Dear colleague,

You asked which in-plane masses the first heavy-hole subband (HH1) and the first light-hole subband (LH1) of your germanium well should have at the band edge, and why the answer does not contain the well width. For infinite walls the coefficient of $k^2$ has a closed form. With Luttinger parameters $\gamma_1,\gamma_2,\gamma_3$ and free-electron mass $m_0$,

$$\frac{m_0}{m_{\rm HH1}}=\gamma_1+\gamma_2-\frac{3\gamma_3^2}{\gamma_2}+3\left(\frac{\gamma_3}{\gamma_2}\right)^2(\gamma_1-2\gamma_2)\,\frac{\cot(x/2)}{x},\qquad x=\pi\sqrt{\frac{\gamma_1-2\gamma_2}{\gamma_1+2\gamma_2}},$$

$$\frac{m_0}{m_{\rm LH1}}=\gamma_1-\gamma_2+\frac{3\gamma_3^2}{\gamma_2}+3\left(\frac{\gamma_3}{\gamma_2}\right)^2(\gamma_1+2\gamma_2)\,\frac{\cot(y/2)}{y},\qquad y=\pi\sqrt{\frac{\gamma_1+2\gamma_2}{\gamma_1-2\gamma_2}}.$$

Below I derive this twice, first by summing over subbands and then by matching plane waves at the walls.

## Premises and notation

The well is grown along [001] and has width $L$. I use the four-band Luttinger model without strain, fields or terms odd in the bulk wave vector. The parameters are constant inside the well, with $0<\gamma_2<\gamma_1/2$ and $\gamma_3>0$, and all envelope components vanish at both walls.

Hole energies $E$ count as positive going down into the valence band, and I write $\varepsilon=2m_0E/\hbar^2$. The in-plane wave vector is $(k_x,k_y)$ with modulus $k$, and $k_z=-i\,d/dz$. The mass is defined by $E(k)=E(0)+\hbar^2k^2/2m$ up to terms of higher order in $k$. A positive $m$ is hole-like and a negative one electron-like.

In the basis $J_z=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ the Hamiltonian, in units of $\hbar^2/2m_0$, is

$$H=\begin{pmatrix}P+Q&-S&R&0\\-S^\dagger&P-Q&0&R\\R^\dagger&0&P-Q&S\\0&R^\dagger&S^\dagger&P+Q\end{pmatrix},$$

$$P=\gamma_1(k^2+k_z^2),\qquad Q=\gamma_2(k^2-2k_z^2),$$

$$S=2\sqrt3\,\gamma_3(k_x-ik_y)k_z,\qquad R=\sqrt3\,[-\gamma_2(k_x^2-k_y^2)+2i\gamma_3k_xk_y].$$

Two abbreviations save space:

$$a=\gamma_1-2\gamma_2,\qquad b=\gamma_1+2\gamma_2,\qquad b-a=4\gamma_2 .$$

At $k=0$ the matrix is diagonal. The levels are $\varepsilon=a(n\pi/L)^2$ for HH$n$ and $\varepsilon=b(n\pi/L)^2$ for LH$n$, each twofold degenerate. Since $a<b$, HH1 is the lowest hole level. For LH1 I require that it coincide with no HH$n$, which means $b\neq n^2a$.

**Reduction to two components.** $S$ is linear in $k$ and $R$ is quadratic. $R$ links heavy components with light ones, so it has no matrix element inside the HH1 doublet or inside the LH1 doublet, and its first-order shift vanishes. At second order it appears together with $S$, which gives at least $k^3$, or with itself, which gives $k^4$. The coefficient of $k^2$ therefore comes from the diagonal terms and from $S$ acting twice.

$S$ links $\tfrac32$ with $\tfrac12$, and $-\tfrac12$ with $-\tfrac32$. Without $R$ the matrix splits into two blocks. In each block the sign of $S$ and the phase of $k_x-ik_y$ can be absorbed into the light component. Both blocks then give the same equations for the heavy part $f$ and the light part $g$:

$$[(\gamma_1+\gamma_2)k^2+a k_z^2]f+c\,k_z g=\varepsilon f,$$

$$c\,k_z f+[(\gamma_1-\gamma_2)k^2+b k_z^2]g=\varepsilon g,\qquad c=2\sqrt3\,\gamma_3k .$$

Two consequences follow:

- The direction of the in-plane wave vector has dropped out, so the band-edge masses are isotropic in the plane.
- Exchanging $f$ and $g$ is the same as replacing $\gamma_2$ by $-\gamma_2$, which also exchanges $a$ and $b$. A derivation for HH1 that does not use the sign of $\gamma_2$ therefore gives LH1 as well.

## First derivation: summing over subbands

Let the well occupy $0<z<L$. The unperturbed functions are $\phi_n=\sqrt{2/L}\,\sin(n\pi z/L)$ for both kinds of hole. The matrix element needed is

$$\langle\phi_1|\tfrac{d}{dz}|\phi_n\rangle=\frac{2n\pi}{L^2}\int_0^L\sin\frac{\pi z}{L}\cos\frac{n\pi z}{L}\,dz=\frac{4n}{L(1-n^2)}\quad(n\text{ even}),$$

and it vanishes for odd $n$ by reflection about the midplane. HH1 thus couples to LH2, LH4 and so on. Second-order perturbation theory gives

$$\Delta\varepsilon=\sum_{n\,\rm even}\frac{c^2\,|\langle\phi_1|k_z|\phi_n\rangle|^2}{(\pi/L)^2(a-bn^2)} .$$

The squared matrix element carries $1/L^2$ and so does the energy denominator, so $L$ cancels. With $c^2=12\gamma_3^2k^2$ and the diagonal term added,

$$\frac{m_0}{m_{\rm HH1}}=\gamma_1+\gamma_2-\frac{12\cdot16\,\gamma_3^2}{\pi^2 b}\,\Sigma,\qquad \Sigma=\sum_{n\,\rm even}\frac{n^2}{(n^2-1)^2(n^2-r)},\qquad r=\frac ab .$$

Every term of $\Sigma$ is positive here because $r<1$. The coupling therefore lowers $m_0/m_{\rm HH1}$ below its diagonal value $\gamma_1+\gamma_2$.

To sum the series, split each term into partial fractions:

$$\frac{n^2}{(n^2-1)^2(n^2-r)}=\frac{r}{(1-r)^2}\left[\frac1{n^2-r}-\frac1{n^2-1}\right]+\frac{1}{(1-r)(n^2-1)^2}.$$

Put $\rho=\sqrt r$, so that $x=\pi\rho$. The Mittag-Leffler expansion of the cotangent gives

$$\sum_{n\,\rm even}\frac1{n^2-r}=\frac1{2r}-\frac{\pi}{4\rho}\cot\frac{\pi\rho}2 ,$$

provided $\rho$ is not an even integer. At $r=1$ the cotangent vanishes and the sum is $\tfrac12$. The derivative with respect to $r$, taken at $r=1$, gives

$$\sum_{n\,\rm even}\frac1{(n^2-1)^2}=\frac{\pi^2}{16}-\frac12 .$$

Inserting the three sums,

$$\Sigma=\frac{r}{(1-r)^2}\left[\frac1{2r}-\frac12\right]-\frac{\pi\rho\cot(x/2)}{4(1-r)^2}+\frac{1}{1-r}\left[\frac{\pi^2}{16}-\frac12\right].$$

The first term equals $1/[2(1-r)]$ and cancels the $-\tfrac12$ in the last one:

$$\Sigma=\frac{\pi^2}{16(1-r)}-\frac{\pi\rho\cot(x/2)}{4(1-r)^2}.$$

Now use $1-r=4\gamma_2/b$. The first part of $\Sigma$ contributes $-3\gamma_3^2/\gamma_2$ to the inverse mass. The second contributes $3(\gamma_3/\gamma_2)^2\,b\rho\cot(x/2)/\pi$, and $b\rho/\pi=b\rho^2/x=a/x$. This is the stated formula for HH1.

No step after the perturbation sum used $r<1$. What was needed is $r\neq1$ and $\rho$ not an even integer. Exchanging $a$ with $b$ and reversing $\gamma_2$ gives the stated formula for LH1.

## Second derivation: matching plane waves at the walls

This route uses no subband sum. Let the well now occupy $|z|<L/2$, and set $A=(\gamma_1+\gamma_2)k^2$ and $B=(\gamma_1-\gamma_2)k^2$. Inside the well a plane wave $e^{iqz}(1,\eta)$ solves the two equations if

$$A+aq^2-\varepsilon+cq\eta=0,\qquad cq+(B+bq^2-\varepsilon)\eta=0 .$$

Eliminating $\eta$ leaves

$$(A+aq^2-\varepsilon)(B+bq^2-\varepsilon)=c^2q^2 ,$$

a quadratic in $q^2$ with roots $q_1^2$ and $q_2^2$. Let $q_1$ be the root that becomes the heavy wave as $k\to0$ and $q_2$ the one that becomes the light wave. Because $\eta$ is odd in $q$, the waves with $\pm q$ combine into $(\cos qz,\;i\eta\sin qz)$. HH1 has an even heavy part, so its full solution is a superposition of two such functions, one for $q_1$ and one for $q_2$.

Both components must vanish at $z=L/2$. With $\theta_j=q_jL/2$ this requires

$$\eta_2\sin\theta_2\cos\theta_1=\eta_1\sin\theta_1\cos\theta_2 .$$

Take $\eta_1$ from the second plane-wave condition and $\eta_2$ from the first. Then

$$\cos\theta_1=\frac{\eta_1}{\eta_2}\,\sin\theta_1\cot\theta_2,\qquad \frac{\eta_1}{\eta_2}=\frac{c^2q_1q_2}{(B+bq_1^2-\varepsilon)(A+aq_2^2-\varepsilon)} .$$

Up to here $k$ was arbitrary within the two-component problem. Now let $k\to0$ with $\varepsilon\to ap^2$ and $p=\pi/L$. Then $q_1\to p$ and $q_2\to\rho p$, so $\theta_2\to x/2$. The two brackets tend to

$$B+bq_1^2-\varepsilon\to4\gamma_2p^2,\qquad A+aq_2^2-\varepsilon\to a(\rho^2-1)p^2=-4\gamma_2\rho^2p^2 .$$

The ratio is therefore, to order $k^2$,

$$\frac{\eta_1}{\eta_2}=-\frac{c^2}{16\gamma_2^2\rho\,p^2}.$$

Write $\theta_1=\pi/2+\delta$. Then $\cos\theta_1=-\delta$ and $\sin\theta_1=1$ to leading order, and

$$\delta=\frac{c^2\cot(x/2)}{16\gamma_2^2\rho\,p^2}.$$

Since $q_1=p+2\delta/L$ and $\rho pL=x$,

$$q_1^2=p^2+\frac{4p\,\delta}{L}=p^2+\frac{c^2\cot(x/2)}{4\gamma_2^2\,x}.$$

The energy follows from the first plane-wave condition for $q_1$:

$$\varepsilon=A+aq_1^2-\frac{c^2q_1^2}{B+bq_1^2-\varepsilon}=ap^2+(\gamma_1+\gamma_2)k^2+\frac{a\,c^2\cot(x/2)}{4\gamma_2^2\,x}-\frac{c^2}{4\gamma_2}.$$

With $c^2=12\gamma_3^2k^2$ the coefficient of $k^2$ is again the stated $m_0/m_{\rm HH1}$.

This route also tells you what each term means. The term $-3\gamma_3^2/\gamma_2$ is the heavy-light mixing of a plane wave at fixed $q_1=\pi/L$. The cotangent term arises because the walls convert part of the heavy wave into a light one, which shifts $q_1$ itself.

For LH1 the roles of $f$ and $g$ are exchanged. The division by $\sin\theta_2$ then requires that $y/2$ not be a multiple of $\pi$, which the condition $b\neq n^2a$ guarantees.

## LH1 and its resonance with HH2

The sum for LH1 contains one term from HH2:

$$\left.\frac{m_0}{m_{\rm LH1}}\right|_{\rm HH2}=-\frac{12\cdot16\,\gamma_3^2}{\pi^2}\,\frac{4}{9(4a-b)},\qquad 4a-b=3\gamma_1-10\gamma_2 .$$

It diverges at $\gamma_1=10\gamma_2/3$, where LH1 and HH2 coincide at $k=0$. Its sign depends on the side of approach:

- **$\gamma_1$ slightly above $10\gamma_2/3$:** HH2 has the larger hole energy and pushes LH1 towards smaller hole energy as $k$ grows. The mass is negative and LH1 is electron-like.
- **$\gamma_1$ slightly below $10\gamma_2/3$:** HH2 has the smaller hole energy and pushes LH1 the other way. The mass is positive and tends to zero at the resonance.
- **$\gamma_1=10\gamma_2/3$:** The coupling acts in first order between degenerate levels. The two branches start linearly in $k$, and no band-edge mass exists.

## Numbers for your well

To stand in for germanium I assume $\gamma_1=$ 13.4, $\gamma_2=$ 4.2 and $\gamma_3=$ 5.7. The numbers below belong to this model. They give $x=$ 1.50 and $y=$ 6.56.

| Subband | $m_0/m$ from the diagonal term | $m_0/m$ with coupling | $m/m_0$ with coupling |
|---|---|---|---|
| HH1 | 17.6 | 14.0 | 0.0714 |
| LH1 | 9.20 | 164 | 0.00609 |

In this model $10\gamma_2/3=$ 14.0, which is larger than $\gamma_1$. LH1 is therefore hole-like, and at the band edge it is lighter than HH1. The HH2 term alone contributes 156 to its inverse mass, more than nine tenths of the total.

If you keep $\gamma_2$ and $\gamma_3$ and assume $\gamma_1=$ 14.6 instead, the model crosses to the other side of the resonance. Then $m_0/m_{\rm LH1}=$ −146, and LH1 is electron-like.

The plot below shows both band-edge masses against $\gamma_1$, with $\gamma_2=$ 4.2 and $\gamma_3=$ 5.7 held fixed. The LH1 mass shrinks to zero as $\gamma_1$ approaches $10\gamma_2/3$ from below and is negative beyond it, while the HH1 mass stays positive and varies smoothly. At the crossing itself LH1 has no band-edge mass, so the zero there is only a limit.

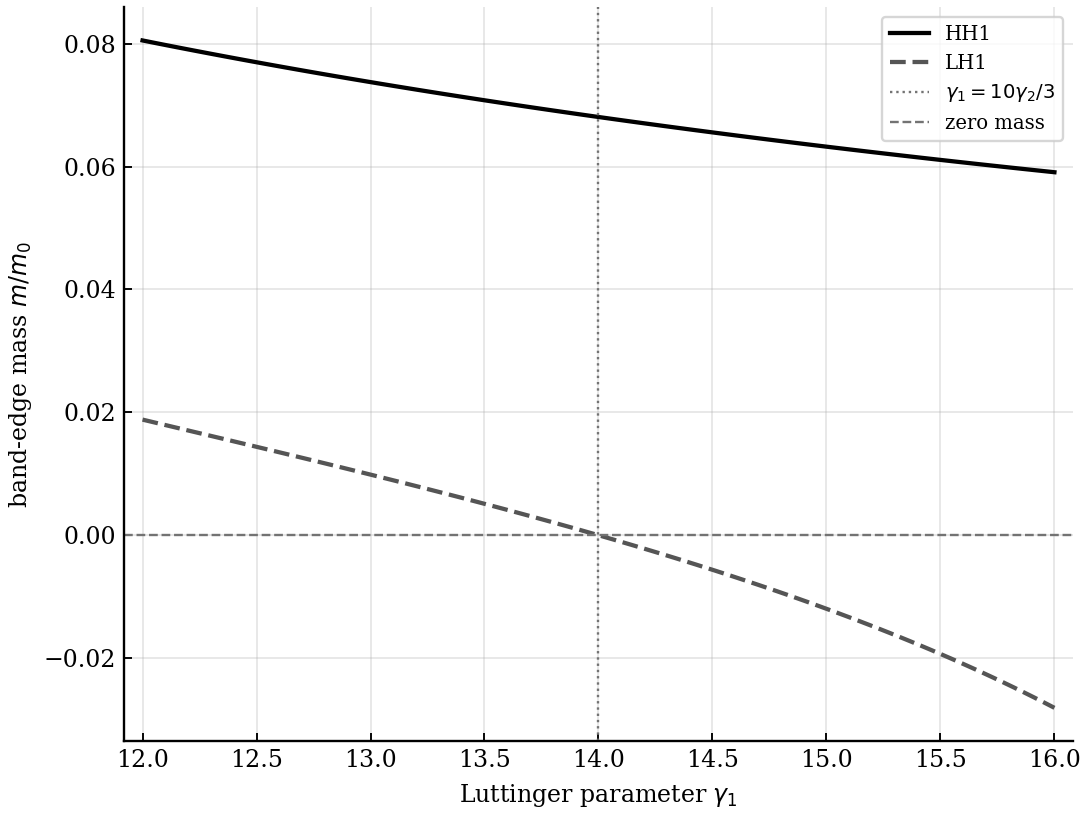

The masses do not depend on $L$, but the range of $k$ in which LH1 is parabolic does. Consider LH1 and HH2 alone, with their diagonal $k^2$ terms dropped. Their separation at $k=0$ is $\Delta=\pi^2|3\gamma_1-10\gamma_2|/L^2$ and their coupling is $\Lambda=16\gamma_3k/(\sqrt3L)$. The two energies lie at $\pm\tfrac12\sqrt{\Delta^2+4\Lambda^2}$ about their mean. The expansion of this root in powers of $k$ converges for $2\Lambda<\Delta$, that is for

$$k<k_*=\frac{\sqrt3}{2\gamma_3L}\left(\frac{\pi}{4}\right)^2|3\gamma_1-10\gamma_2| .$$

For $L=$ 10 nm and the first parameter set, $k_*=$ 0.0169 nm$^{-1}$. In this two-level problem, the band-edge mass of LH1 describes wave vectors well below $k_*$.

## What each route assumes

**Both routes** rest on the premises listed at the start: the four-band model, growth along [001], constant parameters and infinite walls. Both also use the argument that $R$ does not enter at order $k^2$. They are independent in how they solve the two-component problem that remains.

**The subband sum** assumes that the sine functions form a complete set for envelopes that vanish at the walls. It also assumes that second-order perturbation theory applies, so the level in question must be separated at $k=0$ from every level to which $S$ couples it. The closed form then needs the Mittag-Leffler expansion of the cotangent.

**The plane-wave matching** needs neither a complete set nor an infinite sum. It assumes that the parameters are constant across the whole well, so that plane waves solve the equations there, and that both components vanish at the same two planes. It also assumes that $q_1$, $q_2$ and $\varepsilon$ go continuously to their values at $k=0$. The separation of levels enters here as the condition $\sin\theta_2\neq0$.